# Threshold shift from donor counter-doping in p-type silicon carbide: three-site model

## Statement

A p-type SiC body has uniform acceptor density $N_A$. A sheet of $S$ ionised donors per unit area, each with charge $+q$, lies at depth $d>0$ below the oxide interface. If threshold is reached at the same surface potential $\psi_{\rm inv}$ with and without the sheet, the threshold voltage of the n-channel changes by

$$
\Delta V_T=\frac{qN_A(W-W_0)-qS}{C_{\rm ox}},\qquad
W=\sqrt{W_0^2+\frac{2Sd}{N_A}},\qquad
W_0=\sqrt{\frac{2\varepsilon\psi_{\rm inv}}{qN_A}} .
$$

Here $W_0$ and $W$ are the depletion widths at threshold without and with the sheet, $\varepsilon$ is the permittivity of the body, and $C_{\rm ox}$ is the oxide capacitance per unit area. The range is

$$
d\le W_0+\frac{S}{2N_A},\qquad S\le N_A\left(W_0+\frac d2\right).
$$

The first condition keeps the whole layer from the interface to $W$ depleted. The second keeps the surface at the highest potential, so that inversion starts there.

**Three-site form.** Divide the body into cells of width $b=W_0/2$ and put the acceptors of each cell on a sheet at its centre. Put the donors on the second sheet, at $d=3b/2$, with $S=\tfrac53N_Ab$. Then

$$
W_0=2b,\qquad W=3b,\qquad \Delta V_T=-\frac23\,\frac{qN_Ab}{C_{\rm ox}},
$$

and the three-site model and the general statement give the same shift.

## Premises and conventions

- Depth $x$ runs from the interface into the body. The electrostatic potential $\psi$ is zero in the neutral body and positive under downward band bending.
- The trench wall is treated as planar, with fields along its normal. The permittivity is a scalar along that normal.
- Acceptors in the depletion layer are fully ionised, and mobile charge in the layer is omitted. The inversion charge at threshold is omitted too.
- $S$ counts ionised donors. Nitrogen and phosphorus enter through the same two quantities, $S$ and $d$.
- Gate work function, oxide charge, interface-trap charge and $C_{\rm ox}$ are the same with and without the sheet. The source is at body potential.

With $Q$ the depletion-layer charge per unit area, including the donors, the threshold voltage is

$$
V_T=V_0+\psi_{\rm inv}-\frac{Q}{C_{\rm ox}},
$$

where $V_0$ collects the unchanged work-function and oxide terms. Hence $\Delta V_T=-\Delta Q/C_{\rm ox}$.

## Numbers for an a-face trench channel

The model channel has $N_A=$ 10¹⁷ cm$^{-3}$ and an oxide of thickness 50 nm. The assumed parameters are a relative permittivity of 10 for the body, 3.9 for the oxide, and an inversion potential of 3 V. The voltages below are those of this model.

| Quantity | Value |
|---|---:|
| $W_0$ | 182 nm |
| Cell width $b$ | 91.0 nm |
| Donor depth $d=3b/2$ | 137 nm |
| Donor sheet $S=5N_Ab/3$ | 1.52 × 10¹² cm$^{-2}$ |
| $W$ | 273 nm |
| $\Delta V_T$, three sites | −1.41 V |
| $\Delta V_T$, general statement | −1.41 V |

## Proof in the three-site model

Measure length in $b$, potential in $qN_Ab^2/\varepsilon$, and sheet density in $N_Ab$. Write $S=\sigma N_Ab$. The sites lie at $1/2$, $3/2$ and $5/2$. Since $W_0=2b$, the fixed surface potential is $\psi_{\rm inv}=2$ in these units.

An acceptor site is fully ionised where its potential is positive, and may be ionised to any fraction where its potential is zero. Without donors, the first two sites are ionised and the potentials at the surface and the three sites are $2,1,0,0$.

With donors on the second site, let $y_1$ and $y_2$ be the potentials of the first two sites. The third site has zero potential and ionised fraction $f$. Between sheets the potential is linear. By Gauss's law, the downward slope falls at each sheet by its net negative charge:

$$
\begin{aligned}
2(2-y_1)-(y_1-y_2)&=1,\\
(y_1-y_2)-y_2&=1-\sigma,\\
y_2&=f.
\end{aligned}
$$

The factor 2 in the first line comes from the half-cell distance between the surface and the first site. The solution is

$$
y_1=1+\frac{\sigma}{5},\qquad y_2=f=\frac{3\sigma}{5},\qquad 0\le\sigma\le\frac53 .
$$

The layer charge changes from $-2$ to $-(2+f-\sigma)$, in units of $qN_Ab$. Therefore

$$
\Delta V_T=\frac{qN_Ab}{C_{\rm ox}}(f-\sigma)
=-\frac{2\sigma}{5}\,\frac{qN_Ab}{C_{\rm ox}} .
$$

At $\sigma=5/3$ the third site is fully ionised, $f=1$, and the shift is $-\tfrac23qN_Ab/C_{\rm ox}$. The potentials are then as follows.

| Depth | Without donors (V) | With donors (V) |
|---|---:|---:|
| Surface | 3 | 3 |
| $b/2$ | 1.50 | 2 |
| $3b/2$ | 0 | 1.50 |
| $5b/2$ | 0 | 0 |

## Proof of the general statement

Poisson's equation is $\psi''=-\rho/\varepsilon$, with $\psi(W)=\psi'(W)=0$ at the depletion edge. Multiplication by $x$ and integration by parts give

$$
\psi(0)=-\frac1\varepsilon\int_0^W x\rho(x)\,dx .
$$

The acceptors contribute $qN_AW^2/(2\varepsilon)$ and the donor sheet contributes $-qSd/\varepsilon$. Fixed surface potential thus requires

$$
\frac{qN_AW^2}{2\varepsilon}-\frac{qSd}{\varepsilon}=\frac{qN_AW_0^2}{2\varepsilon},
$$

which is the stated formula for $W$. The charge is $Q=-qN_AW+qS$ with the sheet and $-qN_AW_0$ without it. Inserting the difference in $\Delta V_T=-\Delta Q/C_{\rm ox}$ gives the stated shift.

**Range.** Put $s=S/N_A>0$. For $x\le d$ the potential is

$$
\psi(x)=\frac{qN_A}{2\varepsilon}\left[(W-x)^2-2s(d-x)\right],
$$

and for $d\le x\le W$ the second term is absent. The premises require $0\le\psi\le\psi_{\rm inv}$ throughout the layer.

1. *Upper bound.* The potential is convex on $0\le x\le d$, so its maximum there is at an end. The condition $\psi(d)\le\psi_{\rm inv}$ means $W-d\le W_0$. Squaring $W\le W_0+d$ gives $s\le W_0+d/2$. Written with $W$, the same condition is $s\le W-d/2$, so $W-s>0$.
2. *Lower bound.* The bracket is stationary at $x=W-s$, where its value is $s[2(W-d)-s]$. If this point lies below $d$, the bound requires $d\le W-s/2$. If it does not, then $d\le W-s$ and the same inequality holds. Squaring $d+s/2\le W$ gives $|d-s/2|\le W_0$. The upper bound already ensures $s/2-d\le W_0$, so the remaining condition is $d\le W_0+s/2$.

## Comparison of the two models

A row of $n$ fully ionised sites has the first moment

$$
\sum_{j=1}^{n}\left(j-\frac12\right)=\frac{n^2}{2},
$$

equal to that of a uniform acceptor layer of width $n$. The total charges are also equal. Surface potential and threshold shift depend on these two sums alone, so the models agree whenever both depletion edges close a whole cell.

For the donor position $d=3b/2$, the general statement reads

$$
\Delta V_T=\frac{qN_Ab}{C_{\rm ox}}\left(\sqrt{4+3\sigma}-2-\sigma\right).
$$

It equals the three-site result when $\sqrt{4+3\sigma}=2+3\sigma/5$, which has the roots $\sigma=0$ and $\sigma=5/3$. The square root is concave, so between these roots it lies above the straight line. The uniform body then has the less negative shift. At $\sigma=5/6$ the three-site model gives −0.704 V and the general statement −0.599 V.

The three-site shift is compared with that of the general statement as the donor dose $\sigma$ varies, with the sheet fixed at $d=3b/2$ in the model channel ($N_A=$ 10¹⁷ cm$^{-3}$, oxide thickness 50 nm, $\psi_{\rm inv}=$ 3 V). The three-site line lies below the curve of the uniform body between the two ends, where they meet.

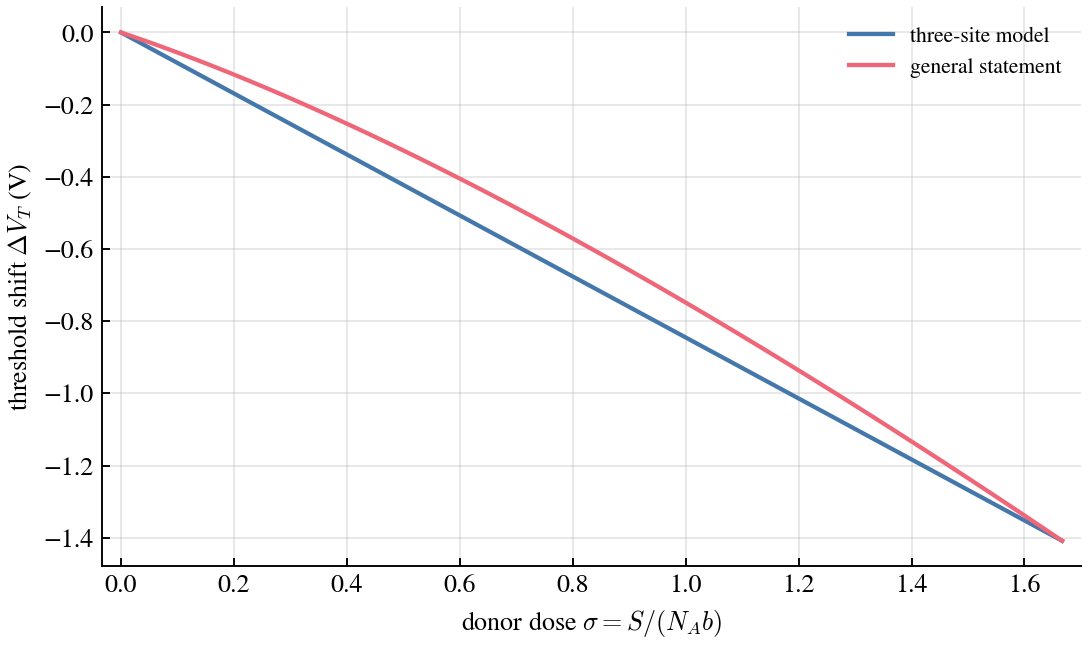

**Three is the smallest number of sites.** Require whole-cell depletion edges, a donor sheet on an ionised site, a non-zero shift and the stated range. With two sites the widths must be $W_0=b$ and $W=2b$, hence $\sigma d/b=3/2$. Donors on the first site need $\sigma=3$, above the limit $5/4$. Donors on the second need $\sigma=1$; they cancel its acceptors, and the shift is zero. With one site, $W=W_0=b$ forces $\sigma=0$.

## Consequences

**Effect of depth.** Since $W^2-W_0^2=2Sd/N_A$, the shift can be written

$$
\Delta V_T=-\frac{qS}{C_{\rm ox}}\left(1-\frac{2d}{W+W_0}\right).
$$

As $d\to0$ it tends to $-qS/C_{\rm ox}$. At $d=W_0+S/(2N_A)$, $W=W_0+S/N_A$ and the shift vanishes. In the three-site case the bracket is $2/5$: the added acceptor charge offsets three fifths of the donor charge.

**Shallow sheet.** For $S=$ 10¹² cm$^{-2}$ at $d=$ 5 nm in the same model channel, $W-W_0$ is 2.73 nm and $\Delta V_T$ is −2.26 V. The donor charge alone would give −2.32 V.

**Distributed donors.** For a profile $N_D(x)$ inside the depletion layer, the donor terms are $\int N_D\,dx$ and $\int xN_D\,dx$. The formulas therefore hold with $S$ as the total ionised dose and $d$ as its mean depth, provided that the profile's own potential stays between 0 and $\psi_{\rm inv}$.

**Dose from a known shift.** Let $v=-C_{\rm ox}\Delta V_T/(qN_A)\ge0$. Then $W=W_0+S/N_A-v$. Squaring and taking the root with $W>d$ gives

$$
S=N_A\left[v-(W_0-d)+\sqrt{(W_0-d)^2+2vd}\right].
$$

In the model channel, a threshold lowering of 1 V by donors at 5 nm corresponds to $S=$ 4.43 × 10¹¹ cm$^{-2}$.